Slater–Condon integrals over n = 2 Slater orbitals: limits and scaling

Conventions

Lengths are in bohr, exponents in inverse bohr and energies in hartree unless a unit is named. The electrons are nonrelativistic and occupy a single configuration. Each orbital is P(r)/r times a normalised real spherical harmonic. For an exponent a, the normalised nodeless radial function is

P(r) = [(2a)⁵/24]^(1/2) r² exp(−ar).

The 2p orbitals x, y, z have exponent ζ > 0 and radial function Pₚ. The 2s orbital s has exponent ρζ, with ρ > 0, and radial function Pₛ. The symbol (ij|kl) is the Coulomb integral between the product ij for electron 1 and the product kl for electron 2. For radial densities f and g, define

Rᵏ[f, g] = ∫∫ f(r₁) g(r₂) r₋ᵏ/r₊ᵏ⁺¹ dr₁ dr₂,

where r₋ is the smaller and r₊ the larger radius. Then Fᵏ = Rᵏ[Pₚ², Pₚ²], F⁰(s,p) = R⁰[Pₛ², Pₚ²] and G¹ = R¹[PₛPₚ, PₛPₚ]. Superscripts on R, F and G are multipole orders.

Results

For a common exponent, ρ = 1,

F⁰ = F⁰(s,p) = 93ζ/256,  G¹ = 185ζ/768,  F² = 45ζ/256,  (1)

and the integrals over real orbitals are

(xx|xx) = F⁰ + 4F²/25 = 501ζ/1280,
J = (xx|yy) = F⁰ − 2F²/25 = 447ζ/1280,
K = (xy|xy) = 3F²/25 = 27ζ/1280,
(sx|sx) = G¹/3 = 185ζ/2304.  (2)

When both terms use the same orbitals, the ²D term of 2p³ lies above ⁴S by

Δ = 3(xy|xy) = 9F²/25 = 81ζ/1280.  (3)

For any ρ, with w = ρ/(1 + ρ) and B(w) the integral of u⁴(1 − u)³ over u from 0 to w,

G¹ = (370/3) ζρ⁵/(1 + ρ)⁹,
F⁰(s,p) = 140ζ[B(w) + ρB(1 − w)].  (4)

For three 2p electrons in the potential −Q/r, with ζ optimised separately for each term, the splitting is

Δ* = (81/2560)(Q − 867/1280),  for Q > 447/640.  (5)

Dimensional analysis

When radii are measured in units of 1/ζ, the measure P² dr becomes independent of ζ and the Coulomb kernel supplies one factor ζ. Each integral is therefore ζ times a function of ρ, or e²ζ/(4πε₀) times that function in SI units. This linearity holds at small and large ζ without correction.

The kinetic energy scales as ħ²ζ²/m, where m is the electron mass. The ratio of repulsion to kinetic energy is thus proportional to 1/(ζa₀), with a₀ the Bohr radius.

Proof of the radial integrals

Take two densities P² with exponents a and b. In the region where the first electron is the inner one, write its radius as tr, where r is the outer radius and 0 ≤ t ≤ 1. The integral of r⁸ exp[−2(b + at)r] over r is 8!/[2(b + at)]⁹. The region therefore contributes

140a⁵b⁵ ∫₀¹ t⁴⁺ᵏ (b + at)⁻⁹ dt = 140b(b/a)ᵏ ∫ u⁴⁺ᵏ (1 − u)³⁻ᵏ du,

where u = at/(b + at) runs from 0 to a/(a + b). The other region follows by interchanging a and b.

For a = b = ζ, Rᵏ is 280ζ times the u integral from 0 to 1/2. Its integrand is a polynomial for k = 0, 1, 2, and integration gives (1). The choice k = 0, a = ρζ, b = ζ gives F⁰(s,p) in (4).

The product PₛPₚ equals λ = [2√ρ/(1 + ρ)]⁵ times the normalised density of exponent μ = (1 + ρ)ζ/2. Hence G¹ = 185λ²μ/768, which completes (4).

Proof of the angular factors and the splitting

Let X and Y be direction cosines, and write the angular part of an orbital product as A/(4π). Then A is √3 X for sx (order 1), 3XY for xy (order 2), and 1 + (3X² − 1) for xx (orders 0 and 2).

By the Legendre expansion of 1/r₁₂ and the addition theorem, parts Aₖ and A′ₖ of equal order contribute Rᵏ⟨AₖA′ₖ⟩/(2k + 1), where the brackets average over the sphere. Parts of unequal order contribute zero. From ⟨X²⟩ = 1/3, ⟨X⁴⟩ = 1/5 and ⟨X²Y²⟩ = 1/15,

⟨(3X² − 1)²⟩ = 4/5,  ⟨(3X² − 1)(3Y² − 1)⟩ = −2/5,
⟨9X²Y²⟩ = 3/5,  ⟨3X²⟩ = 1.

Dividing the first three by 5 and the last by 3 gives (2).

The configuration 2p³ has the terms ⁴S, ²D and ²P. States with one electron in each of x, y and z are odd under all three coordinate reflections. Each real component of ²P is odd under just one, so the doublets among these states belong to ²D.

On these states the repulsion is the Dirac exchange operator 3·J − KΣ. The sum Σ of the three spin transpositions equals S(S + 1) − 3/4 for total spin S. This gives 3(J − K) for ⁴S and 3·J for ²D, proving (3). Fixed closed s shells produce a spherical, spin-independent field and shift both terms equally.

Limits in the exponent ratio

For small w, B(w) = w⁵/5 + O(w⁶) and B(1 − w) = 1/280 − w⁴/4 + O(w⁵). Expansion of (4) for a diffuse 2s orbital, ρ → 0, then gives

G¹ = (370/3) ζρ⁵ [1 − 9ρ + O(ρ²)],
F⁰(s,p) = (ρζ/2)[1 − 14ρ⁴ + O(ρ⁵)].

For a compact 2s orbital, ρ → ∞, the roles of w and 1 − w are exchanged:

G¹ = (370/3) ζρ⁻⁴ [1 − 9/ρ + O(ρ⁻²)],
F⁰(s,p) = (ζ/2)[1 − 14ρ⁻⁴ + O(ρ⁻⁵)].

The mean of 1/r is half the exponent, so F⁰(s,p) tends to the energy of the outer electron in the field of a unit point charge.

For each integral the two leading terms cross at ρ = 1. The first correction matches the leading term in size at ρ = 1/9 and 9 for G¹, and at ρ = 0.517 and 1.93 for F⁰(s,p).

At fixed ζ the slope d ln G¹/d ln ρ is 5 − 9ρ/(1 + ρ). Hence G¹ peaks at ρ = 5/4, where it is 1.06 times its common-exponent value.

F⁰(s,p) rises with ρ and levels off at ζ/2, whereas G¹ falls away on both sides of its peak. The plot shows the two integrals of (4) at fixed ζ, in units of ζ, together with their leading terms for small and large ρ, which meet at ρ = 1. F⁰(s,p) departs visibly from its leading terms only near ρ = 1, while G¹ lies far below its own there and approaches the power laws ρ⁵ and ρ⁻⁴ only towards the ends of the range.

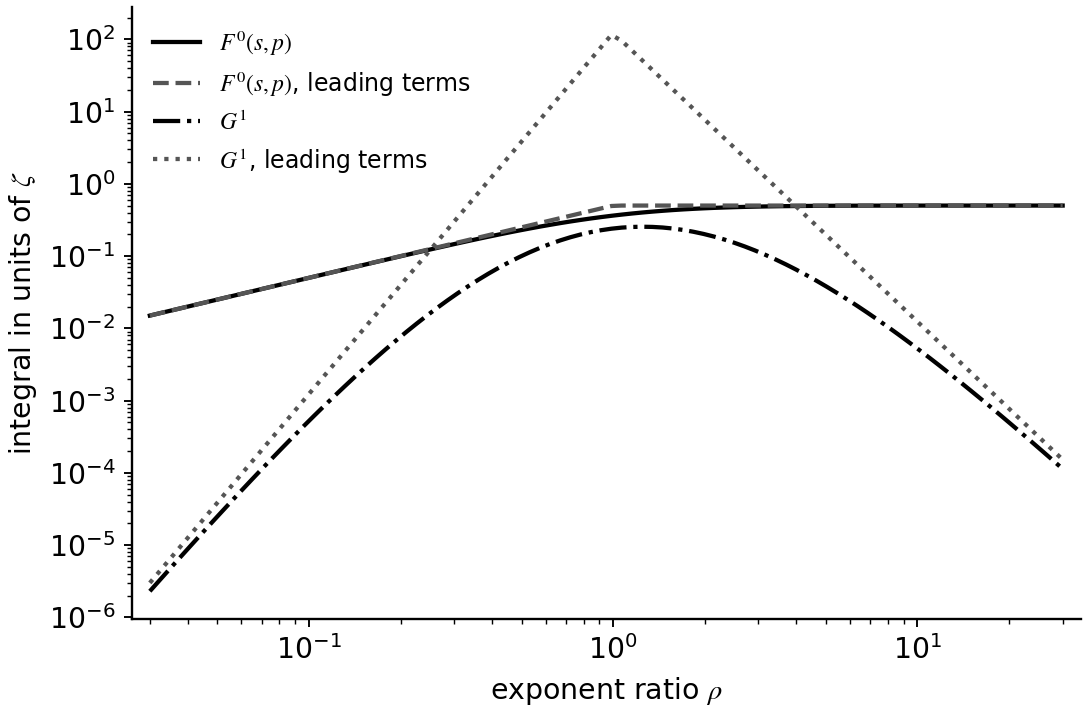

Limits in the exponent and the charge

In the model of (5), each electron has kinetic energy ζ²/2 and potential energy −Qζ/2. Label the terms by their multiplicity, i = 4 or 2. Then

Eᵢ(ζ) = 3ζ²/2 − 3Qζ/2 + γᵢζ,  γ₄ = 63/64,  γ₂ = 1341/1280.

With Qᵢ = 2γᵢ/3, so that Q₄ = 21/32 and Q₂ = 447/640, the minimum for Q > Qᵢ is

ζᵢ = (Q − Qᵢ)/2,  Eᵢ = −(3/8)(Q − Qᵢ)².

The difference E₂ − E₄ is (5). Since ζ₄ − ζ₂ = 27/1280, it can also be written

Δ* = Δ(ζ₄) − (3/2)(27/1280)².

Relaxation of the doublet thus lowers the splitting by an amount independent of Q.

At large Q the splitting grows linearly and the binding quadratically, so

Δ*/|E₄| = [27/(320Q)] [1 + 813/(1280Q) + O(Q⁻²)].  (6)

As Q falls to Q₂, the doublet's mean radius 5/(2ζ₂) diverges, and

Δ*/|E₄| = 1 − [(Q − Q₂)/(Q − Q₄)]² = 1 − (640/27)²(Q − Q₂)² + O((Q − Q₂)³).

For Q ≤ Qᵢ, term i has no minimum at positive ζ.

The quartet's ratio of repulsion to kinetic energy is Q₄/ζ. It passes through 1 at ζ = 21/32, which is the optimum for Q = 63/32. Kinetic energy exceeds repulsion at larger Q.

A second crossover occurs where the minimised energy Eᵢ, with all three electrons sharing one exponent, equals that of two 2p electrons plus a free electron at rest. Two 2p electrons with parallel spins repel with J − K = 21ζ/64, and the same minimisation gives the energy −(Q − 21/64)²/4. Term i lies below this state plus a free electron at rest when

Q > [√(3/2) Qᵢ − 21/64]/[√(3/2) − 1].

This bound is 2.12 for ⁴S and 2.35 for ²D.

Numbers for nitrogen

Model the atom 1s²2s²2p³ by replacing the nucleus and the closed s shells with an assumed point charge Q = 4.6. All values below belong to this model. The charge lies above the kinetic crossover and, for both terms, above the second crossover.

The optimised exponents are ζ₄ = 1.972 and ζ₂ = 1.951. At ζ = ζ₄ and ρ = 1, the integrals are:

F⁰ = 19.5 eV
G¹ = 12.9 eV
F² = 9.43 eV
(xx|xx) = 21.0 eV
(xx|yy) = 18.7 eV
(xy|xy) = 1.13 eV
(sx|sx) = 4.31 eV

The ⁴S–²D splitting is Δ = 3.396 eV with common orbitals. Relaxation removes 0.018 eV, leaving Δ* = 3.377 eV. Both splittings change by 0.861 eV per unit of the assumed charge.

The quartet's repulsion is 0.333 times its kinetic energy. The ratio Δ*/|E₄| is 0.0213; equation (6) gives 0.0183 at leading order and 0.0209 with its first correction.

At fixed ζ = ζ₄, equation (4) gives the following values, while Δ is unchanged because (3) does not contain ρ:

ρ = 1/10:  F⁰(s,p) = 2.68 eV,  G¹ = 0.0281 eV
ρ = 1/2:  F⁰(s,p) = 12.3 eV,  G¹ = 5.38 eV
ρ = 5/4:  F⁰(s,p) = 21.5 eV,  G¹ = 13.7 eV
ρ = 10:  F⁰(s,p) = 26.8 eV,  G¹ = 0.281 eV